\section{The problem and its premises}

We seek the silicon activity in an equilibrium mixture of Ti$_5$Si$_4$ and TiSi at 1100 K. The first attempt, in Section~\ref{sec:wrong}, is \textbf{wrong}, and a tilde marks each result of that attempt. At every prompt, write down a prediction before you read on.

A metal M and silicon form a binary system in equilibrium at fixed temperature and pressure. Each compound is a line compound, with one fixed composition MSi$_n$ and one molar Gibbs energy. The elements are pure solids that do not dissolve each other, and the pure metal counts as the member $n=0$ of the series. The Gibbs energy of a mixture is the sum of those of its phases, with no term for interfaces or strain. The silicon atom fraction of MSi$_n$ is
\begin{equation}
x_n=\frac{n}{1+n}.
\label{eq:x}
\end{equation}

The standard states are the pure solid elements at the same temperature and pressure. All Gibbs energies and chemical potentials are measured from them, so the activities $a_{\mathrm{Si}}$ and $a_{\mathrm M}$ are defined by
\begin{equation}
\mu_{\mathrm{Si}}=RT\ln a_{\mathrm{Si}},\qquad
\mu_{\mathrm M}=RT\ln a_{\mathrm M},
\label{eq:act}
\end{equation}
where $R$ is the gas constant and $T$ the temperature. Pure silicon has $\mu_{\mathrm{Si}}=0$ and $a_{\mathrm{Si}}=1$.

For M = Ti we use a model with five compounds. Their compositions and their Gibbs energies of formation $g_n$ at 1100 K, \emph{per mole of atoms}, are the assumed parameters listed below. Every numerical result belongs to this model and is no measured property of titanium silicides.

\begin{center}
\begin{tabular}{lccc}
\hline
Phase & $n$ & $x_n$ & assumed $g_n$ (kJ/mol)\\
\hline
Ti$_3$Si & $1/3$ & $1/4$ & $-50$\\
Ti$_5$Si$_3$ & $3/5$ & $3/8$ & $-72$\\
Ti$_5$Si$_4$ & $4/5$ & $4/9$ & $-76$\\
TiSi & $1$ & $1/2$ & $-73$\\
TiSi$_2$ & $2$ & $2/3$ & $-54$\\
\hline
\end{tabular}
\end{center}

\section{The wrong attempt}
\label{sec:wrong}

\textbf{One of the next four lines is faulty, and the answer is wrong.} The attempt starts from the rule for two coexisting compounds MSi$_p$ and MSi$_q$ with $q>p$, written in terms of their formation energies $G_f$:
\begin{equation}
RT\ln a_{\mathrm{Si}}=\frac{G_f(\mathrm{MSi}_q)-G_f(\mathrm{MSi}_p)}{q-p}.
\tag{W1}\label{eq:w1}
\end{equation}
It writes Ti$_5$Si$_4$ as TiSi$_{4/5}$, so that
\begin{equation}
p=\frac45,\qquad q=1,\qquad q-p=\frac15.
\tag{W2}\label{eq:w2}
\end{equation}
It takes the formation energies straight from the table:
\begin{equation}
\begin{aligned}
G_f(\mathrm{MSi}_p)&\to g_p=-76\ \mathrm{kJ/mol},\\
G_f(\mathrm{MSi}_q)&\to g_q=-73\ \mathrm{kJ/mol}.
\end{aligned}
\tag{W3}\label{eq:w3}
\end{equation}
With $RT=9.15$ kJ/mol it reaches the wrong answer
\begin{equation}
\tilde\mu_{\mathrm{Si}}=\frac{g_q-g_p}{q-p}=15.0\ \mathrm{kJ/mol},
\qquad \tilde a_{\mathrm{Si}}=5.16.
\tag{W4}\label{eq:w4}
\end{equation}

\begin{quote}
\textbf{Predict.} Suppose that the mixture had this activity. What would happen to the Gibbs energy if a little silicon left it and formed a crystal of its own?
\end{quote}

\section{The symptom}

Move a small amount $\delta N>0$ of silicon from the mixture, where its chemical potential is $\mu_{\mathrm{Si}}$, into pure silicon, where it is zero. The total Gibbs energy changes by
\begin{equation}
\delta G_{\mathrm{tot}}=-\mu_{\mathrm{Si}}\,\delta N=-RT\ln a_{\mathrm{Si}}\;\delta N.
\label{eq:precip}
\end{equation}
For $a_{\mathrm{Si}}>1$ this change is negative. Equilibrium is a minimum of the Gibbs energy, so an equilibrium mixture must satisfy
\begin{equation}
a_{\mathrm{Si}}\le 1.
\label{eq:bound}
\end{equation}
The value 5.16 breaks this bound. That is the symptom: the attempt describes a mixture that could lower its Gibbs energy by precipitating silicon.

There are two possible causes. Either the assumed energies make Ti$_5$Si$_4$ with TiSi an unstable pair, or the calculation has misused them.

\begin{quote}
\textbf{Predict.} Coexisting phases share the chemical potential of titanium as well as that of silicon. How can you use this to test the calculation, whatever the assumed energies are?
\end{quote}

By Euler's theorem for an extensive function, the Gibbs energy of a phase is the sum of the amounts of its components times their chemical potentials. For one mole of atoms of a phase that is present,
\begin{equation}
g_n=(1-x_n)\,\mu_{\mathrm M}+x_n\,\mu_{\mathrm{Si}}.
\label{eq:euler}
\end{equation}
Insert $\tilde\mu_{\mathrm{Si}}$ and solve for the metal potential, once for each phase:
\begin{equation}
\tilde\mu_{\mathrm{Ti}}=\frac{g_n-x_n\tilde\mu_{\mathrm{Si}}}{1-x_n}=
\begin{cases}
-148.8\ \mathrm{kJ/mol} & \text{from Ti$_5$Si$_4$},\\
-161.0\ \mathrm{kJ/mol} & \text{from TiSi}.
\end{cases}
\label{eq:mismatch}
\end{equation}
The two values differ by 12.2 kJ/mol, although they should be equal. Because $x_p\ne x_q$, the two equations of the form \eqref{eq:euler} have a unique solution for any $g_p$ and $g_q$, whether the pair is stable or not. The mismatch shows that $\tilde\mu_{\mathrm{Si}}$ is not part of that solution, so the calculation is at fault.

\begin{quote}
\textbf{Predict.} Which of the four lines is faulty? Count the moles of titanium in one mole of atoms of each compound before you choose.
\end{quote}

\section{The faulty line}

The faulty line is \eqref{eq:w3}. The denominator $q-p$ in \eqref{eq:w1} is the amount of silicon taken up in the reaction
\begin{equation}
\mathrm{MSi}_p+(q-p)\,\mathrm{Si}\longrightarrow\mathrm{MSi}_q,
\label{eq:reaction}
\end{equation}
which has one mole of metal on each side. The numerator has to refer to the same reaction, so it needs formation energies \emph{per mole of metal}. One mole of MSi$_n$ contains $1+n$ moles of atoms, and its formation energy is therefore
\begin{equation}
G_n\equiv G_f(\mathrm{MSi}_n)=(1+n)\,g_n.
\label{eq:convert}
\end{equation}
Line \eqref{eq:w3} drops a factor $9/5$ for Ti$_5$Si$_4$ and a factor $2$ for TiSi. The two factors differ, so they cannot be taken outside the difference.

One mole of atoms of Ti$_5$Si$_4$ holds $5/9$ mol of titanium and $4/9$ mol of silicon, while one mole of atoms of TiSi holds $1/2$ mol of each. Passing from the first to the second adds $1/18$ mol of silicon and removes $1/18$ mol of titanium. The difference $g_q-g_p$ thus belongs to an exchange of titanium for silicon, whereas reaction \eqref{eq:reaction} adds silicon at a fixed amount of titanium.

\begin{quote}
\textbf{Predict.} Could you repair the attempt by keeping the energies per mole of atoms and dividing by $x_q-x_p$ in place of $q-p$?
\end{quote}

You could not. Subtracting \eqref{eq:euler} for $p$ from \eqref{eq:euler} for $q$ gives
\begin{equation}
\frac{g_q-g_p}{x_q-x_p}=\mu_{\mathrm{Si}}-\mu_{\mathrm M},
\label{eq:slope}
\end{equation}
which still contains the metal potential. From \eqref{eq:x}, $x_q-x_p=(q-p)/[(1+p)(1+q)]$. The quantity that the attempt computed is consequently
\begin{equation}
\tilde\mu_{\mathrm{Si}}=\frac{\mu_{\mathrm{Si}}-\mu_{\mathrm M}}{(1+p)(1+q)},
\qquad
\tilde a_{\mathrm{Si}}=\left(\frac{a_{\mathrm{Si}}}{a_{\mathrm M}}\right)^{1/[(1+p)(1+q)]}.
\label{eq:meaning}
\end{equation}
For our pair the exponent is $5/18$. Equation \eqref{eq:meaning} explains the symptom: $\tilde a_{\mathrm{Si}}$ exceeds 1 whenever the silicon activity exceeds the metal activity, even if both are far below 1.

\section{The mended derivation}

\subsection{One two-phase field}

Take $N_{\mathrm M}$ moles of metal and $N_{\mathrm{Si}}$ moles of silicon, with the overall ratio $r=N_{\mathrm{Si}}/N_{\mathrm M}$ between $p$ and $q$. Let $N_p$ and $N_q$ be the moles of metal bound in MSi$_p$ and MSi$_q$. Conservation of the elements requires $N_p+N_q=N_{\mathrm M}$ and $pN_p+qN_q=N_{\mathrm{Si}}$, whose solution is the lever rule
\begin{equation}
N_p=\frac{qN_{\mathrm M}-N_{\mathrm{Si}}}{q-p},\qquad
N_q=\frac{N_{\mathrm{Si}}-pN_{\mathrm M}}{q-p}.
\label{eq:lever}
\end{equation}

\begin{quote}
\textbf{Predict.} Adding silicon increases $N_q$ at the expense of $N_p$. Does the silicon activity rise as this happens?
\end{quote}

The total Gibbs energy is $N_pG_p+N_qG_q$. With \eqref{eq:lever} it becomes
\begin{equation}
G_{\mathrm{tot}}=N_{\mathrm M}\,\frac{qG_p-pG_q}{q-p}
+N_{\mathrm{Si}}\,\frac{G_q-G_p}{q-p}.
\label{eq:total}
\end{equation}
The chemical potential of silicon is the derivative with respect to $N_{\mathrm{Si}}$ at fixed $N_{\mathrm M}$, temperature and pressure. Writing $\mu_{pq}$ for its value in this field, we obtain
\begin{equation}
\boxed{\;\mu_{pq}=RT\ln a_{\mathrm{Si}}=\frac{G_q-G_p}{q-p}
=\frac{(1+q)g_q-(1+p)g_p}{q-p}\;}
\label{eq:result}
\end{equation}
This proves \eqref{eq:w1} with $G_f$ per mole of metal. The derivative with respect to $N_{\mathrm M}$ gives the partner relation
\begin{equation}
\mu_{\mathrm M}=\frac{qG_p-pG_q}{q-p}.
\label{eq:metal}
\end{equation}
Neither potential contains $r$. Added silicon changes the proportions of the two phases and leaves the activity constant across the whole field.

Energies per mole of atoms give the same result when they are used with \eqref{eq:euler}. Its right side is a straight line in $x$ that takes the value $\mu_{\mathrm{Si}}$ at $x=1$. Extending the line through $(x_p,g_p)$ and $(x_q,g_q)$ to that point gives
\begin{equation}
\mu_{pq}=g_p+(1-x_p)\,\frac{g_q-g_p}{x_q-x_p}.
\label{eq:intercept}
\end{equation}
The silicon potential is thus a slope when $G_n$ is taken against $n$, and an end value when $g_n$ is taken against $x_n$.

\subsection{From one field to the next}

Consider three consecutive compounds with $p<q<s$. The middle one is stable against decomposition into its neighbours.

\begin{quote}
\textbf{Predict.} Does that stability fix the sign of $\mu_{qs}-\mu_{pq}$?
\end{quote}

By \eqref{eq:lever}, one mole of MSi$_q$ would decompose into $(s-q)/(s-p)$ moles of MSi$_p$ and $(q-p)/(s-p)$ moles of MSi$_s$. The Gibbs energy needed for this is
\begin{equation}
\begin{aligned}
D_q&=\frac{(s-q)G_p+(q-p)G_s}{s-p}-G_q\\
&=\frac{(q-p)(s-q)}{s-p}\,\bigl(\mu_{qs}-\mu_{pq}\bigr).
\end{aligned}
\label{eq:step}
\end{equation}
The second line follows on inserting $G_p=G_q-(q-p)\mu_{pq}$ and $G_s=G_q+(s-q)\mu_{qs}$. Stability means $D_q>0$, and the prefactor is positive, so $\mu_{qs}>\mu_{pq}$. The activity steps upward at each stable compound. A compound with $D_q<0$ decomposes and must be removed from the list before neighbours are paired.

At $r=q$ the sample is the single phase MSi$_q$, and the one relation $G_q=\mu_{\mathrm M}+q\mu_{\mathrm{Si}}$ does not fix both potentials. The neighbours do not form as long as $G_n\ge\mu_{\mathrm M}+n\mu_{\mathrm{Si}}$ for $n=p$ and $n=s$. Eliminating $\mu_{\mathrm M}$ gives $\mu_{pq}\le\mu_{\mathrm{Si}}\le\mu_{qs}$, which is the vertical riser between two level treads.

\begin{quote}
\textbf{Predict.} Where does the staircase end, once the sample holds more silicon than the richest compound can bind?
\end{quote}

Call that compound MSi$_z$ and its predecessor MSi$_y$. For $r>z$ the excess is pure silicon, whose formation energy is zero, so $G_{\mathrm{tot}}=N_{\mathrm M}G_z$. Its derivatives give
\begin{equation}
\mu_{\mathrm{Si}}=0,\qquad a_{\mathrm{Si}}=1,\qquad \mu_{\mathrm M}=G_z.
\label{eq:top}
\end{equation}
Stability of MSi$_z$ against decomposition into MSi$_y$ and silicon requires $G_z<G_y$, which makes $\mu_{yz}$ negative. The last step is therefore upward too, and every earlier tread lies below 1.

\section{The size of the error}

For the model pair, \eqref{eq:convert} gives $G_p=-136.8$ kJ and $G_q=-146.0$ kJ per mole of titanium. Ti$_5$Si$_4$ has the lower energy per mole of atoms, but TiSi has the lower energy per mole of titanium.

\begin{quote}
\textbf{Predict.} What does this reversal do to the sign of $\ln a_{\mathrm{Si}}$?
\end{quote}

It turns the sign from positive to negative. Equation \eqref{eq:result} gives, at 1100 K,
\begin{equation}
\mu_{\mathrm{Si}}=10g_q-9g_p=-46.0\ \mathrm{kJ/mol},
\qquad a_{\mathrm{Si}}=0.00654.
\label{eq:right}
\end{equation}
The coefficients count the atoms in the compounds of the balanced reaction $\mathrm{Ti_5Si_4}+\mathrm{Si}\to5\,\mathrm{TiSi}$, which consumes one mole of silicon. The bound \eqref{eq:bound} is now met. Both phases also give the same titanium potential in \eqref{eq:euler}, namely $-100.0$ kJ/mol, in agreement with \eqref{eq:metal}.

Subtracting \eqref{eq:result} from the wrong expression in \eqref{eq:w4} gives the error for any pair:
\begin{equation}
\varepsilon=\tilde\mu_{\mathrm{Si}}-\mu_{\mathrm{Si}}=\frac{p\,g_p-q\,g_q}{q-p},
\qquad
\frac{\tilde a_{\mathrm{Si}}}{a_{\mathrm{Si}}}=\exp\frac{\varepsilon}{RT}.
\label{eq:error}
\end{equation}
For Ti$_5$Si$_4$ with TiSi, $\varepsilon=4g_p-5g_q=61.0$ kJ/mol. \textbf{In the model, the attempt overestimates the silicon activity by a factor of 788}, or 2.9 orders of magnitude. The two titanium potentials in \eqref{eq:mismatch} are $G_p-p\tilde\mu_{\mathrm{Si}}$ and $G_q-q\tilde\mu_{\mathrm{Si}}$, so their difference is $(q-p)\varepsilon$, here one fifth of the error.

The next table applies the right and the wrong formula to the other fields, with $G_0=g_0=0$ for pure titanium. Its last row comes from \eqref{eq:top}, and the potentials are in kJ/mol.

\begin{center}
\begin{tabular}{lrrrr}
\hline
Field & $\mu_{\mathrm{Si}}$ & $\log_{10}a_{\mathrm{Si}}$ & $\tilde\mu_{\mathrm{Si}}$ (wrong) & $\log_{10}\tilde a_{\mathrm{Si}}$ (wrong)\\
\hline
Ti + Ti$_3$Si & $-200.0$ & $-9.50$ & $-150.0$ & $-7.12$\\
Ti$_3$Si + Ti$_5$Si$_3$ & $-182.0$ & $-8.64$ & $-82.5$ & $-3.92$\\
Ti$_5$Si$_3$ + Ti$_5$Si$_4$ & $-108.0$ & $-5.13$ & $-20.0$ & $-0.95$\\
Ti$_5$Si$_4$ + TiSi & $-46.0$ & $-2.18$ & $15.0$ & $0.71$\\
TiSi + TiSi$_2$ & $-16.0$ & $-0.76$ & $19.0$ & $0.90$\\
TiSi$_2$ + Si & $0$ & $0$ & -- & --\\
\hline
\end{tabular}
\end{center}

The right potentials rise from row to row. The broken line through the points $(n,G_n)$, continued horizontally beyond $n=2$, is therefore convex, and no other combination of phases lies below it. All five model compounds are stable, and Ti$_5$Si$_4$ with TiSi is an equilibrium pair. By \eqref{eq:step}, decomposing TiSi into its neighbours would cost 5.0 kJ per mole of titanium.

\section{Two checks of your understanding}

\begin{quote}
\textbf{Predict.} The five wrong values also rise, and the first three respect the bound \eqref{eq:bound}. Multiply each tread's potential by its width $q-p$ and add. What should the sum be, and does it expose the slip?
\end{quote}

By \eqref{eq:result} each product is $G_q-G_p$, so the sum over the fields from the pure metal to MSi$_z$ telescopes. The wrong sum telescopes too, but to a different value:
\begin{equation}
\sum(q-p)\,\mu_{pq}=G_z,\qquad
\sum(q-p)\,\tilde\mu_{pq}=g_z=\frac{G_z}{1+z}.
\label{eq:area}
\end{equation}
The right treads add up to $-162.0$ kJ/mol, the Gibbs energy of forming one mole of TiSi$_2$ from the elements. The wrong treads add up to $-54.0$ kJ/mol, one third of that. This check exposes the slip without any activity having to exceed 1.

\begin{quote}
\textbf{Predict.} A fixed amount of titanium comes to equilibrium with a reservoir that holds the silicon activity at 0.05. Which phase forms, and which would the wrong staircase name?
\end{quote}

The reservoir fixes $\mu_{\mathrm{res}}=RT\ln a_{\mathrm{res}}=-27.4$ kJ/mol. Forming one mole of MSi$_n$ draws $n$ moles of silicon from it, so the Gibbs energy of sample and reservoir together changes by $\Phi_n=G_n-n\mu_{\mathrm{res}}$. The stable phase has the lowest $\Phi_n$, and for neighbours \eqref{eq:result} gives
\begin{equation}
\Phi_q-\Phi_p=(q-p)\,(\mu_{pq}-\mu_{\mathrm{res}}).
\label{eq:reservoir}
\end{equation}
Each conversion whose tread lies below $\mu_{\mathrm{res}}$ lowers $\Phi$, and each whose tread lies above raises it. In the wrong column, $\mu_{\mathrm{res}}$ falls between the second and third rows, which would name Ti$_5$Si$_3$. In the right column it falls between the fourth and fifth rows. The equilibrium phase of the model is TiSi, two compounds richer in silicon than the wrong staircase predicts.

The silicon activity of the model at 1100 K is plotted as $\log_{10}a_{\mathrm{Si}}$ against the overall ratio $r$, up to TiSi$_2$, from the right and from the wrong formula. The wrong staircase lies above the right one in every field, and its last two treads break the bound $a_{\mathrm{Si}}\le 1$. The level of the reservoir, $a_{\mathrm{res}}=0.05$, crosses the right staircase on the riser of TiSi at $r=1$, but the wrong one on that of Ti$_5$Si$_3$ at $r=3/5$.

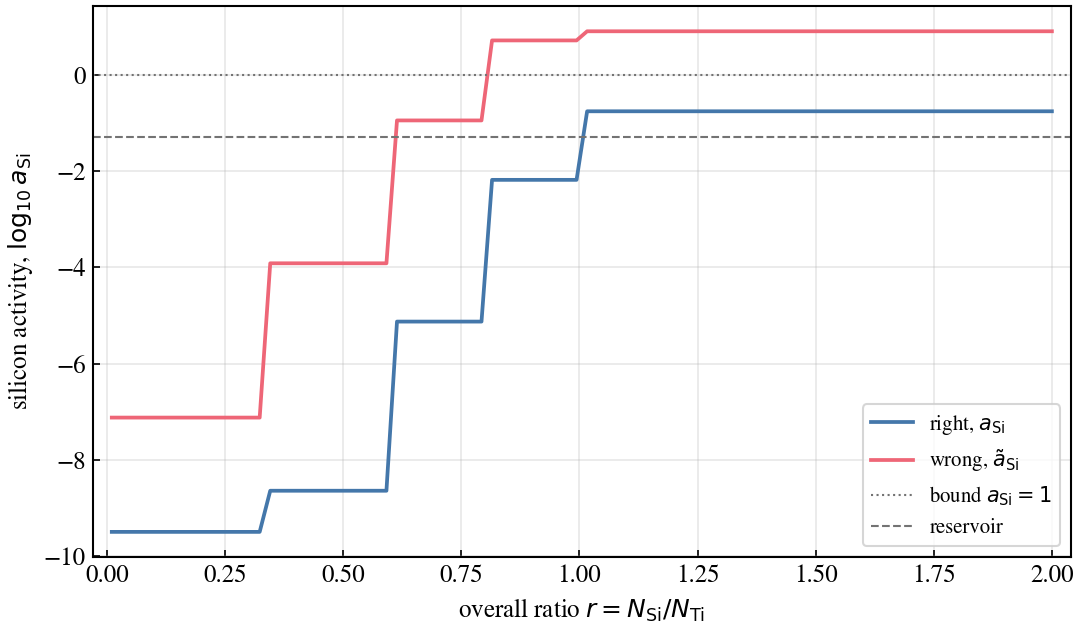

